# Fill factor at which TM overtakes TE in linewidth sensitivity

## 1. Premises and conventions

- A lamellar layer has straight lines along $y$, period $p$ along $x$ and depth along $z$. The sidewalls are vertical.
- Lines have width $w$ and real index $n_1$. Gaps have width $p-w$ and real index $n_2$, with $n_1>n_2>0$. Both media are nonmagnetic and isotropic.
- The fill factor is $f=w/p$, with $0<f<1$.
- Light of vacuum wavelength $\lambda$ arrives along $z$. The time factor is $e^{-i\omega t}$, and $k_0=\omega/c=2\pi/\lambda$.
- **TE**: electric field along the lines, $E_y$. **TM**: electric field across the lines, $E_x$, with magnetic field $H_y$.
- Deep-subwavelength limit: $q=k_0p\to0$ at fixed $n_1,n_2,f$.
- $\varepsilon(x)$ is the relative permittivity, equal to $n_1^2$ in a line and $n_2^2$ in a gap. The average over one period is $\langle\cdot\rangle$.
- The sensitivity is the derivative of the layer's effective relative permittivity with respect to fill:

$$S_{TE}=\frac{d\varepsilon_{TE}}{df},\qquad S_{TM}=\frac{d\varepsilon_{TM}}{df}.$$

At fixed pitch $df=dw/p$, so the linewidth sensitivities are $S_{TE}/p$ and $S_{TM}/p$. The common factor $1/p$ leaves their comparison unchanged.

**Claim.** The two sensitivities are equal at

$$f_c=\frac{n_1}{n_1+n_2}.$$

TM is more sensitive for $f>f_c$, TE for $f<f_c$.

## 2. Mode equations in the layer

Take fields proportional to $e^{i\beta z}$ and write $\beta=k_0N$. At normal incidence they have period $p$ in $x$. Use $\xi=x/p$, so that one period has length 1.

**TE.** The field $E_y=E(x)e^{i\beta z}$ has zero divergence, because it does not depend on $y$. Maxwell's equations give

$$\frac{d^2E}{d\xi^2}+q^2(\varepsilon-N^2)E=0, \tag{1}$$

with $E$ and $dE/d\xi$ continuous at the walls.

**TM.** With $H_y=H(x)e^{i\beta z}$, the equation $\nabla\times\mathbf H=-i\omega\mathbf D$ gives

$$D_x=\frac{\beta}{\omega}H_y,\qquad D_z=\frac{i}{\omega}\frac{\partial H_y}{\partial x}.$$

Insert $\mathbf E=\mathbf D/(\varepsilon_0\varepsilon)$ into the $y$ component of $\nabla\times\mathbf E=i\omega\mu_0\mathbf H$:

$$\frac{d}{d\xi}\!\left(\frac1\varepsilon\frac{dH}{d\xi}\right)+q^2\left(1-\frac{N^2}{\varepsilon}\right)H=0, \tag{2}$$

with $H$ and $\varepsilon^{-1}dH/d\xi$ continuous at the walls.

Both equations have real coefficients and are self-adjoint, so the modes can be taken real and $N^2$ is real.

## 3. The fields become uniform

**TE.** Multiply (1) by $E$ and integrate over a period. The boundary terms cancel by periodicity:

$$N^2=\frac{\int\varepsilon E^2\,d\xi-q^{-2}\int(dE/d\xi)^2\,d\xi}{\int E^2\,d\xi}. \tag{3}$$

The fundamental mode maximises this quotient. The trial function $E=1$ gives a lower bound, and $\varepsilon\le n_1^2$ gives an upper bound:

$$\langle\varepsilon\rangle\le N^2\le n_1^2.$$

Normalise $\int E^2d\xi=1$. Then (3) gives

$$\int\left(\frac{dE}{d\xi}\right)^2d\xi=q^2\int(\varepsilon-N^2)E^2\,d\xi\le q^2n_1^2\to0.$$

By the Cauchy–Schwarz inequality, the difference of $E$ between any two points of the period is at most the square root of the left side. Hence $E$ tends to a nonzero constant.

**TM.** The same step applied to (2) gives

$$N^2=\frac{\int H^2\,d\xi-q^{-2}\int\varepsilon^{-1}(dH/d\xi)^2\,d\xi}{\int\varepsilon^{-1}H^2\,d\xi}. \tag{4}$$

For the fundamental mode, $H=1$ as trial function and $\varepsilon\le n_1^2$ give

$$\frac{1}{\langle1/\varepsilon\rangle}\le N^2\le n_1^2.$$

Since $N^2>0$, normalising $\int H^2d\xi=1$ yields

$$\int\frac1\varepsilon\left(\frac{dH}{d\xi}\right)^2d\xi\le q^2\to0.$$

The weight $1/\varepsilon$ is bounded below by $1/n_1^2$, so $H$ also tends to a nonzero constant.

**One mode per polarisation.** Different modes are orthogonal, with weight 1 for TE and $1/\varepsilon$ for TM. If a second mode kept $N^2$ bounded as $q\to0$, (3) or (4) would force it to a constant too. Two nonzero constants are not orthogonal under a positive weight. Every other mode therefore has $N^2\to-\infty$ and is evanescent in $z$. The fundamental mode defines the effective permittivity.

## 4. Effective permittivities

Integrate (1) over a period. The derivative term vanishes by periodicity, and for every $q>0$

$$N^2=\frac{\int\varepsilon E\,d\xi}{\int E\,d\xi}.$$

With uniform $E$ this becomes

$$\varepsilon_{TE}=\langle\varepsilon\rangle=f n_1^2+(1-f)n_2^2. \tag{5}$$

Integrating (2) in the same way gives

$$N^2=\frac{\int H\,d\xi}{\int\varepsilon^{-1}H\,d\xi},$$

and with uniform $H$

$$\frac1{\varepsilon_{TM}}=\left\langle\frac1\varepsilon\right\rangle=\frac f{n_1^2}+\frac{1-f}{n_2^2}. \tag{6}$$

The averaged constitutive relation gives the same values. For TE, $E_y$ is uniform and $\langle D_y\rangle=\varepsilon_0\langle\varepsilon\rangle E_y$. For TM, $D_x=\beta H_y/\omega$ is uniform and $\langle E_x\rangle=D_x\langle1/\varepsilon\rangle/\varepsilon_0$.

## 5. The two sensitivities

Equation (5) is linear in $f$:

$$S_{TE}=n_1^2-n_2^2. \tag{7}$$

Differentiate (6):

$$-\frac{1}{\varepsilon_{TM}^2}\frac{d\varepsilon_{TM}}{df}=\frac1{n_1^2}-\frac1{n_2^2}=-\frac{n_1^2-n_2^2}{n_1^2n_2^2}.$$

Hence

$$S_{TM}=(n_1^2-n_2^2)\,\frac{\varepsilon_{TM}^2}{n_1^2n_2^2}. \tag{8}$$

Both are positive, since $n_1>n_2$. Their ratio is

$$\frac{S_{TM}}{S_{TE}}=\left(\frac{\varepsilon_{TM}}{n_1n_2}\right)^2. \tag{9}$$

The TE sensitivity is independent of fill. The TM sensitivity rises with fill, because $\varepsilon_{TM}$ does.

## 6. The crossing

By (9), and because all quantities are positive, equal sensitivities require

$$\varepsilon_{TM}=n_1n_2.$$

Define

$$g(f)=f n_2^2+(1-f)n_1^2,\qquad \varepsilon_{TM}=\frac{n_1^2n_2^2}{g}.$$

The condition becomes $g=n_1n_2$, or

$$n_1^2-f(n_1^2-n_2^2)=n_1n_2.$$

Solve for $f$ and cancel $n_1-n_2\neq0$:

$$f_c=\frac{n_1(n_1-n_2)}{(n_1-n_2)(n_1+n_2)}=\frac{n_1}{n_1+n_2}. \tag{10}$$

The equation is linear in $f$, so the crossing is unique. Since $n_1>n_2>0$, it lies between $1/2$ and 1.

**Which side belongs to TM.** From (7)–(9),

$$S_{TM}-S_{TE}=(n_1^2-n_2^2)\,\frac{(n_1n_2-g)(n_1n_2+g)}{g^2}.$$

The first factor of the numerator is

$$n_1n_2-g=(n_1^2-n_2^2)f-n_1(n_1-n_2)=(n_1^2-n_2^2)(f-f_c).$$

Therefore

$$S_{TM}-S_{TE}=(n_1^2-n_2^2)^2\,\frac{n_1n_2+g}{g^2}\,(f-f_c). \tag{11}$$

Every factor before $(f-f_c)$ is positive. The difference has the sign of $f-f_c$, which proves the claim.

**End values.** Since $g(0)=n_1^2$ and $g(1)=n_2^2$, the ratio $S_{TM}/S_{TE}$ rises from $n_2^2/n_1^2$ as $f\to0$ to $n_1^2/n_2^2$ as $f\to1$.

**Permittivity versus index.** The effective index $N=\sqrt{\varepsilon}$ has slope $dN/df=S/(2N)$. At $f_c$ the permittivities are

$$\varepsilon_{TM}=n_1n_2,\qquad \varepsilon_{TE}=n_1^2-n_1n_2+n_2^2,$$

and $\varepsilon_{TE}-\varepsilon_{TM}=(n_1-n_2)^2>0$. With equal $S$, the TM index slope is thus the larger at $f_c$. Equation (10) locates equality of the permittivity slopes, not of the index slopes.

## 7. Numerical illustration

The model represents titanium dioxide lines in air at a vacuum wavelength of 800 nm. The line index is assumed to be $n_1=$ 2.5 and the gap index is assumed to be $n_2=$ 1.0, both real. The pitch is set to 40 nm, so $p/\lambda=$ 0.0500. The results are those of this model.

Equation (10) gives

$$f_c=0.714,\qquad w_c=f_cp=28.6\ \text{nm}.$$

Equations (7) and (8), divided by $p$, give the linewidth sensitivities:

| Fill $f$ | Width $w$ (nm) | $S_{TE}/p$ (nm⁻¹) | $S_{TM}/p$ (nm⁻¹) | $S_{TM}/S_{TE}$ |
|---|---|---|---|---|
| 0.5 | 20 | 0.131 | 0.0624 | 0.476 |
| 0.714 | 28.6 | 0.131 | 0.131 | 1 |
| 0.85 | 34 | 0.131 | 0.257 | 1.96 |

TE leads in the first row, the two are equal in the second, and TM leads in the third.

The linewidth sensitivities $S_{TE}/p$ and $S_{TM}/p$ in the deep-subwavelength limit are plotted against fill factor, with $n_1=$ 2.5, $n_2=$ 1.0 and $p=$ 40 nm held fixed. The TE line is flat, while the TM curve rises ever more steeply and crosses it once, at $f_c=$ 0.714.

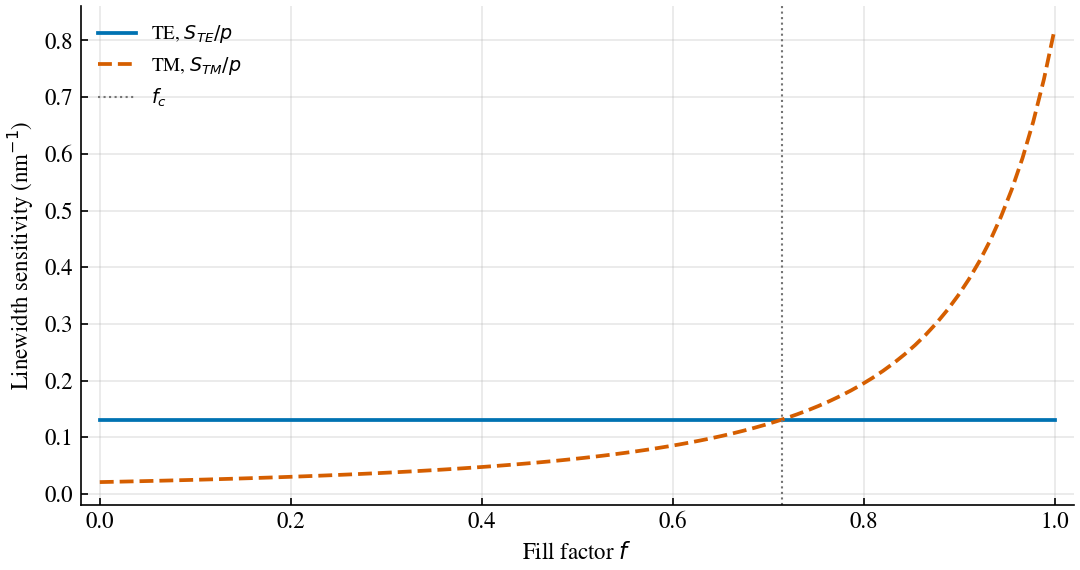

**Permittivities at the finite pitch.** The bounds of Section 3 place the fundamental $N^2$ between $n_2^2$ and $n_1^2$. Its field is even about the centres of line and gap: a cosine in the line and a hyperbolic cosine in the gap. With $a=\sqrt{n_1^2-N^2}$ and $b=\sqrt{N^2-n_2^2}$, the wall conditions give

$$\text{TE:}\quad a\tan\frac{qfa}{2}=b\tanh\frac{q(1-f)b}{2},$$

$$\text{TM:}\quad \frac{a}{n_1^2}\tan\frac{qfa}{2}=\frac{b}{n_2^2}\tanh\frac{q(1-f)b}{2}.$$

Here the argument of the tangent stays below $\pi/2$. The left sides then fall with $N^2$ and the right sides rise, so each equation has one root in the interval. At $f=f_c$:

| Polarisation | Limit $q\to0$ | $N^2$ at the set pitch |
|---|---|---|
| TE | 4.75 | 4.76 |
| TM | 2.50 | 2.52 |

Both finite-pitch values lie above their limits, as the lower bounds of Section 3 require. In the deep-subwavelength limit, the model's TM permittivity is the more sensitive to linewidth once the lines fill more than 71.4 % of the period.